# The Sokhotski-Plemelj formula and the transform of the step function

**Student:** I want $\int_0^\infty e^{i\omega t}\,dt$ for real $\omega$, but its partial integrals $(e^{i\omega T}-1)/(i\omega)$ have no limit as $T\to\infty$ when $\omega\neq0$. What can the symbol mean?

**Lecturer:** It means a tempered distribution, that is, a continuous linear functional on the Schwartz space $\mathcal S$ of smooth functions which, with all their derivatives, decay faster than any power. I write $\langle T,\varphi\rangle$ for its value on $\varphi\in\mathcal S$. The conventions are

$$\hat\varphi(t)=\int_{-\infty}^{\infty}e^{i\omega t}\varphi(\omega)\,d\omega,\qquad \langle \mathcal F T,\varphi\rangle=\langle T,\hat\varphi\rangle,\qquad \langle T',\varphi\rangle=-\langle T,\varphi'\rangle .$$

The delta distribution is $\langle\delta,\varphi\rangle=\varphi(0)$, and the principal value is

$$\Big\langle P\frac1x,\varphi\Big\rangle=\lim_{a\to0^+}\int_{|x|>a}\frac{\varphi(x)}{x}\,dx .$$

Finally, $1/(x\pm i0)$ denotes the limit of $1/(x\pm i\varepsilon)$ as $\varepsilon\to0^+$, taken after integration against $\varphi$.

## The limit on the real axis

**Student:** Then show me that this last limit exists.

**Lecturer:** For $\varepsilon>0$, multiply numerator and denominator by the complex conjugate:

$$\frac{1}{x\pm i\varepsilon}=\frac{x}{x^2+\varepsilon^2}\mp i\,\frac{\varepsilon}{x^2+\varepsilon^2}.$$

In the second term put $x=\varepsilon u$:

$$\int_{-\infty}^{\infty}\frac{\varepsilon\,\varphi(x)}{x^2+\varepsilon^2}\,dx=\int_{-\infty}^{\infty}\frac{\varphi(\varepsilon u)}{1+u^2}\,du\;\longrightarrow\;\pi\varphi(0).$$

The integrand is bounded by $\sup|\varphi|/(1+u^2)$, which is integrable, so dominated convergence permits the limit inside.

**Student:** The first term resists that argument. For $x\neq0$ the supremum of $|x|/(x^2+\varepsilon^2)$ over all $\varepsilon>0$ is $1/|x|$, and $1/|x|$ is not integrable at zero.

**Lecturer:** So we first use that the kernel is odd. Folding the negative half-line onto the positive one gives

$$\int_{-\infty}^{\infty}\frac{x\,\varphi(x)}{x^2+\varepsilon^2}\,dx=\int_0^\infty\frac{x^2}{x^2+\varepsilon^2}\,\psi(x)\,dx,\qquad \psi(x)=\frac{\varphi(x)-\varphi(-x)}{x}.$$

Since $\varphi(x)-\varphi(-x)=\int_{-x}^{x}\varphi'(y)\,dy$, we have $|\psi|\le2\sup|\varphi'|$. For $x\ge1$ we also have $|\psi(x)|\le|\varphi(x)|+|\varphi(-x)|$. Hence $\psi$ is integrable. The prefactor lies between 0 and 1 and tends to 1 for each $x>0$, so dominated convergence gives $\int_0^\infty\psi\,dx$.

**Student:** And why is that the principal value?

**Lecturer:** Fold the integral over $|x|>a$ in the same way. It becomes $\int_a^\infty\psi\,dx$, which tends to $\int_0^\infty\psi\,dx$ as $a\to0^+$. Adding the two terms yields the Sokhotski-Plemelj formula:

$$\boxed{\frac{1}{x\pm i0}=P\frac1x\mp i\pi\,\delta(x)}$$

## The step function

**Student:** Now the integral I came with. May I insert a factor $e^{-\eta t}$?

**Lecturer:** Yes, with $\eta>0$. Let $\theta(t)$ be 1 for $t>0$ and 0 for $t<0$. The damped step is integrable, and its transform is

$$\int_0^\infty e^{i\omega t-\eta t}\,dt=\frac{1}{\eta-i\omega}=\frac{i}{\omega+i\eta}.$$

Multiply by $\varphi(\omega)$ and integrate over $\omega$. Both $e^{-\eta t}\theta(t)$ and $\varphi$ are integrable, so Fubini's theorem lets us exchange the integrals:

$$\int_{-\infty}^{\infty}\frac{i\,\varphi(\omega)}{\omega+i\eta}\,d\omega=\int_0^\infty e^{-\eta t}\hat\varphi(t)\,dt .$$

As $\eta\to0^+$, the right side tends to $\int_0^\infty\hat\varphi\,dt=\langle\theta,\hat\varphi\rangle=\langle\mathcal F\theta,\varphi\rangle$, because $\hat\varphi\in\mathcal S$ is integrable. The left side tends to $\langle i/(\omega+i0),\varphi\rangle$. With the upper sign of the boxed formula,

$$\boxed{\int_0^\infty e^{i\omega t}\,dt=\frac{i}{\omega+i0}=\pi\,\delta(\omega)+i\,P\frac1\omega}$$

**Student:** You chose the damping. Could another cutoff change the weight of the delta term?

**Lecturer:** The definition $\langle\mathcal F\theta,\varphi\rangle=\int_0^\infty\hat\varphi\,dt$ contains no cutoff. Any family of measurable cutoffs that is bounded by one common constant and tends pointwise to 1 leads to this same integral, again by dominated convergence.

**Student:** Let me try without a cutoff. From $\theta'=\delta$ and $\mathcal F[T']=-i\omega\,\mathcal F T$ I get $\omega\,\mathcal F\theta=i$. Division by $\omega$ leaves $\mathcal F\theta=iP(1/\omega)+C\delta(\omega)$ with $C$ unknown, since the solutions of $\omega T=0$ are the multiples of $\delta$.

**Lecturer:** The identity $\theta(t)+\theta(-t)=1$, valid for $t\neq0$, fixes $C$. Reversing time reverses $\omega$, so the principal values cancel in the sum and $2C\,\delta(\omega)$ remains. The transform of 1 is $2\pi\delta(\omega)$, hence $C=\pi$, in agreement with the box.

## The squared denominator

**Student:** For $1/(x\pm i0)^2$, can I square the formula?

**Lecturer:** That would call for $\delta^2$, which the definitions above do not supply. Differentiate instead. For $\varepsilon>0$, $1/(x\pm i\varepsilon)^2$ is minus the derivative of $1/(x\pm i\varepsilon)$, so integration by parts gives

$$\int_{-\infty}^{\infty}\frac{\varphi(x)}{(x\pm i\varepsilon)^2}\,dx=\int_{-\infty}^{\infty}\frac{\varphi'(x)}{x\pm i\varepsilon}\,dx\;\longrightarrow\;\Big\langle P\frac1x,\varphi'\Big\rangle\mp i\pi\varphi'(0).$$

The limit is the first boxed formula applied to $\varphi'\in\mathcal S$. Define $\mathrm{Pf}(1/x^2)=-\frac{d}{dx}P(1/x)$, whose value on $\varphi$ is $\langle P(1/x),\varphi'\rangle$. Since $\varphi'(0)=-\langle\delta',\varphi\rangle$,

$$\boxed{\frac{1}{(x\pm i0)^2}=\mathrm{Pf}\frac1{x^2}\pm i\pi\,\delta'(x)}$$

**Student:** What does $\mathrm{Pf}$ do to an integral that diverges at zero?

**Lecturer:** Integrate $\varphi'/x$ by parts over $|x|>a$. The boundary terms are $-[\varphi(a)+\varphi(-a)]/a$, which differ from $-2\varphi(0)/a$ by a quantity that vanishes with $a$. Therefore

$$\Big\langle \mathrm{Pf}\frac1{x^2},\varphi\Big\rangle=\lim_{a\to0^+}\left[\int_{|x|>a}\frac{\varphi(x)}{x^2}\,dx-\frac{2\varphi(0)}{a}\right].$$

The subtraction removes the divergent part.

## The Drude weight of a superconducting line

**Student:** Give me a case where dropping the delta term produces a wrong current.

**Lecturer:** Take a model superconducting metal line below its transition. The premises are a linear response, a field $E(t)$ along the line that is uniform over its cross-section, and two fluids of constant densities $n_s$ and $n_n$, whose carriers have charge magnitude $e$ and mass $m$. The superfluid accelerates freely:

$$\frac{dJ_s}{dt}=K_sE,\qquad K_s=\frac{n_se^2}{m},\qquad J_s(t)=K_s\int_0^\infty E(t-u)\,du,$$

where $J_s$ vanishes in the distant past. Its response function is $K_s\theta(u)$. The normal fluid relaxes with time $\tau$, so its response function is $K_n\theta(u)e^{-u/\tau}$ with $K_n=n_ne^2/m$. The transforms add up to

$$\sigma(\omega)=K_s\left[\pi\delta(\omega)+iP\frac1\omega\right]+\frac{iK_n}{\omega+i/\tau}.$$

Define the Drude weight $D$ as the coefficient of $\delta(\omega)$ in $\mathrm{Re}\,\sigma$, with $\omega$ running over the whole real axis. The normal term is a bounded function for finite $\tau$ and contributes no delta, so

$$D=\pi K_s=\frac{\pi n_se^2}{m}.$$

**Student:** An alternating field has $\omega\neq0$. Why should I care about a term at $\omega=0$?

**Lecturer:** Because a pulse with nonzero time integral contains $\omega=0$. Let $E(t)=E_0e^{-t^2/(2s^2)}$, with transform $\int e^{i\omega t}E(t)\,dt=A\,e^{-\omega^2s^2/2}$ and $A=\sqrt{2\pi}\,E_0s$. Fourier inversion gives

$$E(t-u)=\hat\varphi(u),\qquad \varphi(\omega)=\frac{A}{2\pi}\,e^{-i\omega t}e^{-\omega^2s^2/2}.$$

This $\varphi$ lies in $\mathcal S$, so $J_s(t)=K_s\langle\theta,\hat\varphi\rangle=K_s\langle\mathcal F\theta,\varphi\rangle$. The delta term contributes $K_s\pi\varphi(0)=K_sA/2$ at every time. In the principal value the cosine part of $e^{-i\omega t}$ is odd after division by $\omega$ and drops out, which leaves

$$\frac{K_sA}{2\pi}\int_{-\infty}^{\infty}\frac{\sin\omega t}{\omega}\,e^{-\omega^2s^2/2}\,d\omega=\frac{K_sA}{2}\,\mathrm{erf}\!\left(\frac{t}{\sqrt2\,s}\right).$$

To verify the integral, note that both sides vanish at $t=0$. Their $t$-derivatives agree by the Gaussian integral $\int\cos(\omega t)\,e^{-\omega^2s^2/2}d\omega=(\sqrt{2\pi}/s)\,e^{-t^2/(2s^2)}$. Hence

$$J_s(t)=\frac{K_sA}{2}\left[1+\mathrm{erf}\!\left(\frac{t}{\sqrt2\,s}\right)\right].$$

**Student:** Numbers, please.

**Lecturer:** For the model line I use an assumed total carrier density of 5 × 10²⁸ m⁻³, an assumed superfluid fraction of 0.6 and an assumed carrier mass equal to the free-electron mass. These give

$D=$ 2.66 × 10²¹ A V⁻¹ m⁻¹ s⁻¹.

The line is 100 nm wide and 100 nm thick. The pulse has $E_0=$ 0.05 V/m and $s=$ 20 ps. Multiplying $J_s$ by the cross-section gives the supercurrent:

| $t$ (ps) | delta term (µA) | principal value (µA) | supercurrent (µA) |
|---|---|---|---|
| −40 | 10.595 | -10.113 | 0.482 |
| 0 | 10.595 | 0 | 10.595 |
| 40 | 10.595 | 10.113 | 20.708 |

**Student:** So with the principal value alone, the current would be negative before the pulse centre, although the field is positive throughout.

**Lecturer:** Yes. The delta term cancels that negative current in the distant past and doubles the positive one at late times. The final supercurrent density is $K_sA=DA/\pi$, which for this model line means a persistent current of 21.191 µA. The Drude weight therefore fixes the current that remains after the field has gone.

The delta term's cancellation of the negative current at early times and its doubling of the current at late times are plotted against $t$ for the same model line, 100 nm wide and 100 nm thick, with carrier density 5 × 10²⁸ m⁻³, superfluid fraction 0.6 and the pulse held at $E_0=$ 0.05 V/m and $s=$ 20 ps. The delta term is constant and the principal value changes sign at the pulse centre, so their sum rises from nearly zero to the persistent current without becoming negative.

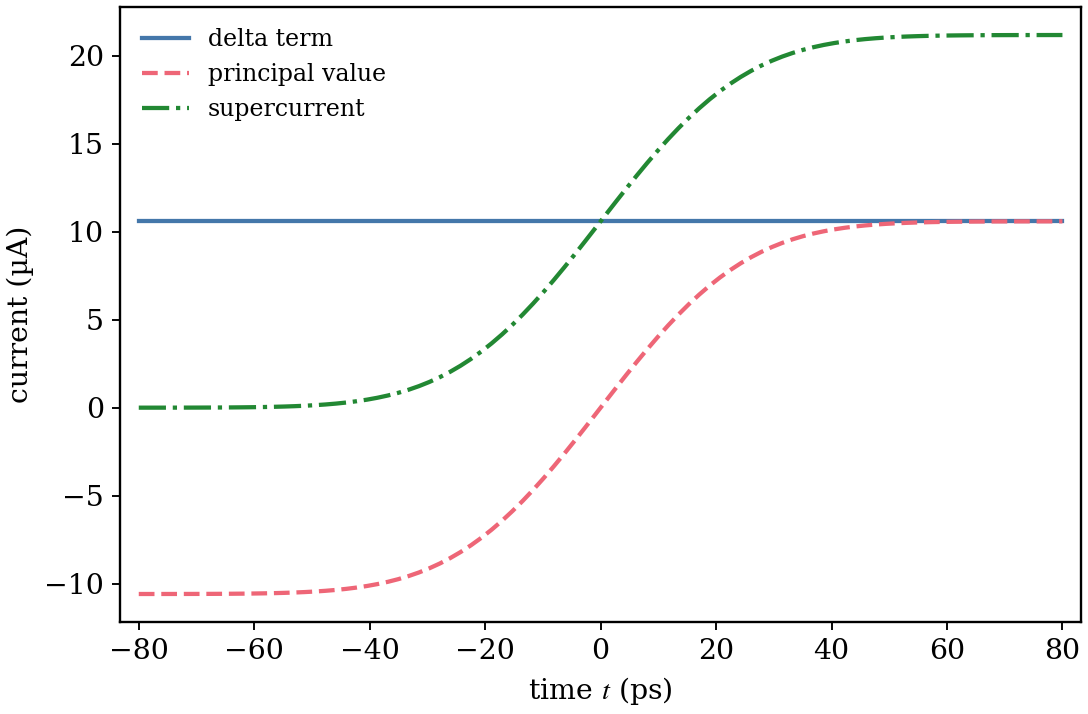

